\section{Limits and scaling of the KKR--Ziman secular equation}

\subsection{Secular equation and conventions}

Consider a crystal with one muffin-tin sphere of radius $R$ per cell of volume $\Omega$. The spheres do not overlap. The potential is spherical inside them and zero between them, which fixes the zero of energy. Write $\kappa^2=2mE/\hbar^2$. The spherical Bessel functions $j_l$ and $n_l$ are taken with the sign for which $j_l n_l'-j_l'n_l=x^{-2}$, so that $n_l<0$ at small argument. Outside a sphere the radial function is $\cos\eta_l\,j_l(\kappa r)-\sin\eta_l\,n_l(\kappa r)$.

The interior of each sphere may be replaced by the free function $j_l(\kappa r)$, joined continuously at $R$, if a surface term $\Lambda_l\,\delta(r-R)$ supplies the jump in logarithmic derivative. The outer wave is then unchanged. The Wronskian gives
\begin{equation}
\Lambda_l=-\frac{\tan\eta_l'}{\kappa R^2 j_l(\kappa R)^2},\qquad
\cot\eta_l'=\cot\eta_l-\frac{n_l(\kappa R)}{j_l(\kappa R)} .
\label{eq:jump}
\end{equation}
The replacement requires that neither $j_l(\kappa R)$ nor the outer function at $R$ vanishes. Expanding plane waves $\mathbf k_i=\mathbf k+\mathbf G_i$ in spherical harmonics on the surface gives the effective potential, in units of $\hbar^2/2m$,
\begin{equation}
U_{12}=-\frac{4\pi}{\kappa\Omega}\sum_l(2l+1)\tan\eta_l'\,
\frac{j_l(k_1R)\,j_l(k_2R)}{j_l(\kappa R)^2}\,P_l(\cos\theta_{12}),
\label{eq:kkrz}
\end{equation}
where $\theta_{12}$ is the angle between the two wave vectors. The bands follow from $\det[(k_i^2-\kappa^2)\delta_{ij}+U_{ij}]=0$.

\subsection{Dimensional analysis}

Multiply the secular matrix by $R^2$ and set
\begin{equation}
e=x^2=\kappa^2R^2,\quad q_i=k_iR,\quad f=\frac{4\pi R^3}{3\Omega},\quad
\lambda_l=R\Lambda_l,\quad E_0=\frac{\hbar^2}{2mR^2}.
\end{equation}
It becomes
\begin{equation}
\det\Big[(q_i^2-e)\delta_{ij}+3f\sum_l(2l+1)\lambda_l\,j_l(q_i)j_l(q_j)P_l(\cos\theta_{ij})\Big]=0 .
\label{eq:dimless}
\end{equation}
Thus $E/E_0$ depends on the lattice type, $\mathbf kR$, the filling $f$ and the phase shifts as functions of $e$.

To isolate the d states, let $l=2$ be the sole scattering channel, with a resonance
\begin{equation}
\tan\eta_2=\frac{g\,x^5}{e_r-e},\qquad g=\frac{\gamma}{R^3},\qquad e_r=\frac{E_r}{E_0},
\label{eq:res}
\end{equation}
where $\gamma>0$ is a volume. The resonance width is defined as $W_r=2E_0\,g\,e_r^{5/2}$. Two functions of $e$ that are regular at $e=0$ carry the remaining energy dependence:
\begin{align}
J(e)&=\frac{j_2(x)}{x^2}=\frac{(3-e)\sin x/x-3\cos x}{e^2},\\
N(e)&=-x^3n_2(x)=(3-e)\cos x+3x\sin x .
\end{align}
Equations \eqref{eq:jump} and \eqref{eq:res} combine to
\begin{equation}
\lambda_2=\frac{g}{J^2\,[\,e-e_r-gN/J\,]} .
\label{eq:pole}
\end{equation}
By the addition theorem $P_2$ is a sum of five products of spherical harmonics. The $l=2$ term is therefore separable, of rank at most five, and it has a pole in energy. The pole $e_p$ satisfies $e_p=e_r+gN(e_p)/J(e_p)$, where the outer radial function vanishes at $R$. It is displaced from the resonance.

The numbers below belong to a copper-type model: an fcc lattice with touching spheres, so that $R=a/(2\sqrt2)$ and $f=\pi\sqrt2/6$. The assumed parameters are $a=0.36$~nm, $E_r=5$~eV and $W_r=0.4$~eV. They give $R=0.127$~nm, $E_0=2.35$~eV, $e_r=2.13$ and $g=0.0129$.

\subsection{Low and high energy}

For small $x$ the series of the sine and cosine give
\begin{equation}
J=\frac1{15}\Big(1-\frac{e}{14}+\dots\Big),\quad
N=3\Big(1+\frac e6+\dots\Big),\quad
\frac NJ=45\Big(1+\frac{5e}{21}+\dots\Big).
\label{eq:lowx}
\end{equation}
To leading order the pole lies $45g$ above the resonance. With the first correction it lies at
\begin{equation}
e_p\simeq\frac{e_r+45g}{1-75g/7}.
\end{equation}
In the model the leading form puts the pole at 6.37~eV, the corrected form at 7.39~eV and the full condition at 8.25~eV.

For large $x$ at fixed $\eta_2$, the first two terms of the asymptotic series give $j_2\simeq-\sin\tilde x/x$ and $n_2\simeq\cos\tilde x/x$ with $\tilde x=x+3/x$. Hence, away from the zeros of the sines,
\begin{equation}
\lambda_2\simeq-\frac{x\sin\eta_2}{\sin\tilde x\,\sin(\tilde x+\eta_2)} .
\label{eq:highx}
\end{equation}
The low-energy form has a single pole from the resonance. In \eqref{eq:highx} two sequences of poles appear. One belongs to nodes of the outer function at $R$, the other to nodes of the free interior function. Setting $\tilde x=2\pi$ gives $x=\pi+\sqrt{\pi^2-3}$ for the first interior node, or 78.1~eV in the model. This marks the crossover to the high-energy regime, and it lies above the resonance and the pole.

\subsection{Weak phase, resonance and pole}

For small $\tan\eta_2$, expansion of \eqref{eq:jump} yields
\begin{equation}
\lambda_2=-\frac{\tan\eta_2}{x\,j_2(x)^2}\Big[1+\tan\eta_2\,\frac{n_2(x)}{j_2(x)}+\dots\Big].
\end{equation}
The correction reaches unit size at $|\tan\eta_2|=|j_2/n_2|$, which tends to $x^5/45$ at low energy. By \eqref{eq:res} this crossover occurs at the distance $|e-e_r|=gN/J$ from the resonance. Above the resonance this is the condition for the pole $e_p$. In the model the pole lies 16.2 half widths $W_r/2$ above the resonance, so on this side the weak-phase form already fails well outside the resonance width.

At the resonance itself \eqref{eq:pole} gives
\begin{equation}
\lambda_2(e_r)=-\frac1{JN}=-5\Big(1-\frac{2e_r}{21}+\dots\Big).
\end{equation}
If $J(e_r)N(e_r)>0$, as in the model, the effective potential is finite and attractive there, and independent of the width. It diverges at $e_p$, where it changes sign.

\subsection{Small and large wave number}

For small $q$,
\begin{equation}
j_2(q)=\frac{q^2}{15}\Big(1-\frac{q^2}{14}+\dots\Big),
\end{equation}
so a matrix element between two such waves grows as $q_1^2q_2^2$. For large $q$ the envelope of $j_2$ falls as $1/q$. The crossover is the first maximum of $j_2$, at $q=3.34$. The shortest wave vectors at L and X have $q=\pi\sqrt6/4=1.92$ and $q=\pi/\sqrt2=2.22$, both on the rising side.

The slow decay controls the sum over plane waves. Take first the dilute limit $f\to0$ at fixed $R$. The number of waves in $dq$ becomes $2q^2dq/(3\pi f)$ and the angular mean of $P_2^2$ is $1/5$. The factor $f$ in the potential cancels, and the condition for a d level is
\begin{equation}
e-e_r-\frac{gN}{J}+\frac{g}{J^2}\,\frac2\pi\,\mathcal P\!\!\int_0^\infty\!\frac{q^2j_2(q)^2}{q^2-e}\,dq=0 .
\label{eq:dilute}
\end{equation}
The standing-wave Green function of a free particle, evaluated with both radii equal to $R$, gives
\begin{equation}
\mathcal P\!\!\int_0^\infty\!\frac{q^2j_2(q)^2}{q^2-e}\,dq=-\frac\pi2\,x\,j_2(x)n_2(x)=\frac\pi2\,JN .
\label{eq:pv}
\end{equation}
The last two terms of \eqref{eq:dilute} cancel and $e=e_r$. The upward displacement of the pole is thus undone by the plane waves, which push the level back to the resonance.

This cancellation needs high wave numbers. With $j_2^2$ replaced by its mean $1/(2q^2)$, the part of the integral beyond a cutoff $Q$ is $1/(2Q)$. At $e\to0$ the whole integral is $\pi/10$, so the omitted fraction is
\begin{equation}
\frac{5}{\pi Q}.
\label{eq:tail}
\end{equation}
The corresponding number of plane waves is $2Q^3/(9\pi f)$. An omitted fraction of 1~\% requires $Q=159$, or about 385 thousand waves in the fcc model.

\subsection{Symmetric states at L and X}

In units of $2\pi/a$, the shortest waves at L are $\pm(\frac12,\frac12,\frac12)$. The next shell has six members, $\pm(\frac12,\frac12,-\frac32)$ and its permutations. At X the first shell is $\pm(1,0,0)$ and the second is $(0,\pm1,\pm1)$.

The $l=2$ term has even parity. The odd combination of the two shortest waves therefore stays at $e=q^2$. For even combinations with the full symmetry of the wave vector, one d function survives at each point, namely $3z^2-r^2$ with $z$ along $\mathbf k$. The potential is then a single product, and the determinant reduces to
\begin{equation}
e=e_r+gB(e),\qquad
B=\frac NJ-\frac{15f}{J^2}\sum_s\frac{M_s\,j_2(q_s)^2P_2(c_s)^2}{q_s^2-e},
\label{eq:B}
\end{equation}
where shell $s$ has $M_s$ members and $c_s$ is the cosine of their angle to $\mathbf k$. The first shells have $M=2$ and $c^2=1$. The second shell at L has $M=6$ and $c^2=1/33$; at X it has $M=4$ and $c=0$.

With one shell and the leading forms of $J$ and $N$, \eqref{eq:B} becomes a two-level problem:
\begin{equation}
(e-e_{p0})(e-q^2)=h^2,\quad e_{p0}=e_r+45g,\quad h^2=30\,f g\,[15\,j_2(q)]^2 .
\label{eq:twolevel}
\end{equation}
For small $q$ the coupling is $h=\sqrt{30fg}\,q^2(1-q^2/14+\dots)$. Let $\Delta=q^2-e_{p0}>0$. The lower level has the limits
\begin{align}
e_-&=e_{p0}-\frac{h^2}{\Delta}+\frac{h^4}{\Delta^3}+\dots &&(\Delta\gg2h),\\
e_-&=\frac{e_{p0}+q^2}{2}-h-\frac{\Delta^2}{8h}+\dots &&(\Delta\ll2h).
\end{align}
The crossover is at $\Delta=2h$. Both L and X lie on the strongly mixed side, as the table shows. Its energies are measured from the muffin-tin zero.

\begin{center}
\begin{tabular}{lcc}
\hline
Copper-type model & L & X\\
\hline
Odd level (eV) & 8.70 & 11.6\\
Coupling $E_0h$ (eV) & 3.55 & 4.30\\
$\Delta/2h$ & 0.330 & 0.609\\
Even level, two-level form (eV) & 3.80 & 3.95\\
Even level, one shell (eV) & 3.82 & 4.00\\
Even level, two shells (eV) & 3.28 & 3.24\\
$g|B'(e_r)|$, one shell & 1.29 & 0.567\\
\hline
\end{tabular}
\end{center}

The second shell lowers the even level at both points. These values are results of the stated truncations. By \eqref{eq:tail}, the approach to the full plane-wave sum is slow.

\subsection{Narrow and broad resonances}

Equation \eqref{eq:B} gives both limits in the width parameter. For small $g$, iteration about the resonance yields
\begin{equation}
e=e_r+gB(e_r)+g^2B(e_r)B'(e_r)+\dots .
\label{eq:narrow}
\end{equation}
The second correction equals the first in size at $g|B'(e_r)|=1$. With one shell, the model is beyond this crossover at L and short of it at X. The same atomic resonance is therefore in different regimes at the two points.

How broad may the resonance become before the first-order shift $gB(e_r)$ fails to describe the even level? The figure compares this shift with the one-shell solution of \eqref{eq:B} at L and X as $W_r$ varies, with $a=0.36$~nm and $E_r=5$~eV held fixed; the vertical lines mark $g|B'(e_r)|=1$, at 0.310~eV for L and 0.705~eV for X. The straight lines start along the full levels but then fall too far, and at a given width the error is larger at L.

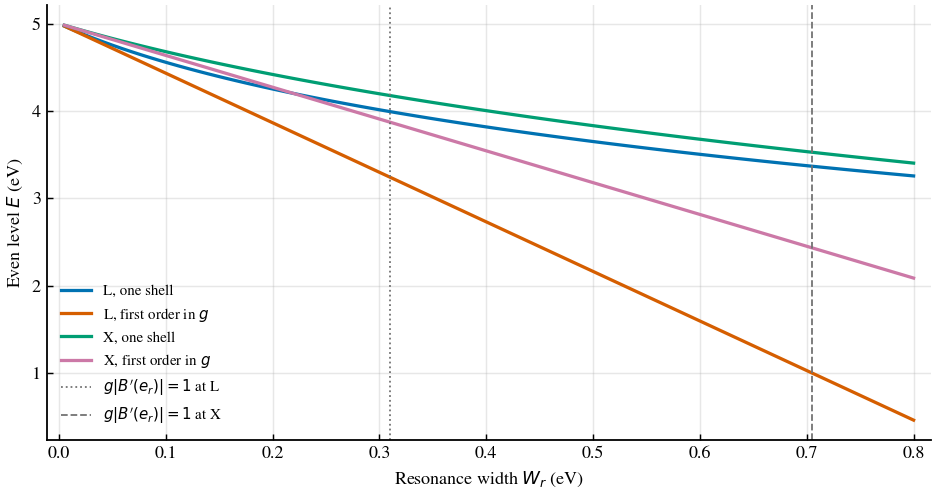

For large $g$ at fixed $e_r$, a level approaches a zero $e_\infty$ of $B$. If $B'(e_\infty)\ne0$, expansion about that zero gives
\begin{equation}
e=e_\infty+\frac{e_\infty-e_r}{g\,B'(e_\infty)}+\dots .
\label{eq:broad}
\end{equation}
The limiting level depends on geometry and no longer on the resonance energy. Since $J$ and $N$ are regular at $e=0$, the equation continues to negative energies. For one shell at L the limit is $E_0e_\infty=-0.776$~eV.

\subsection{Scaling under dilation}

Dilate the lattice with the spheres kept touching, and hold $E_r$ and $\gamma$ fixed. At a given symmetry point $q$ and $f$ do not change. The leading forms then scale as
\begin{equation}
E_0q^2\propto R^{-2},\qquad E_0h\propto R^{-7/2},\qquad
45\,gE_0=\frac{45\hbar^2\gamma}{2mR^5}\propto R^{-5}.
\label{eq:scaling}
\end{equation}
The free-electron level falls more slowly than the coupling, and the coupling more slowly than the displacement of the pole. For large $R$ the odd level drops below the resonance. This crossover is at
\begin{equation}
R_\ast=\frac{\hbar q}{\sqrt{2mE_r}},
\end{equation}
which is 0.168~nm at L and 0.194~nm at X in the model.

The compiled linear expansion of Cu is 16.5~ppm/K at 293~K (Kaye and Laby Online, NPL). If $R$ follows it, the three quantities in \eqref{eq:scaling} decrease by 33.0, 57.8 and 82.5~ppm/K respectively, under the same premise of fixed $E_r$ and $\gamma$.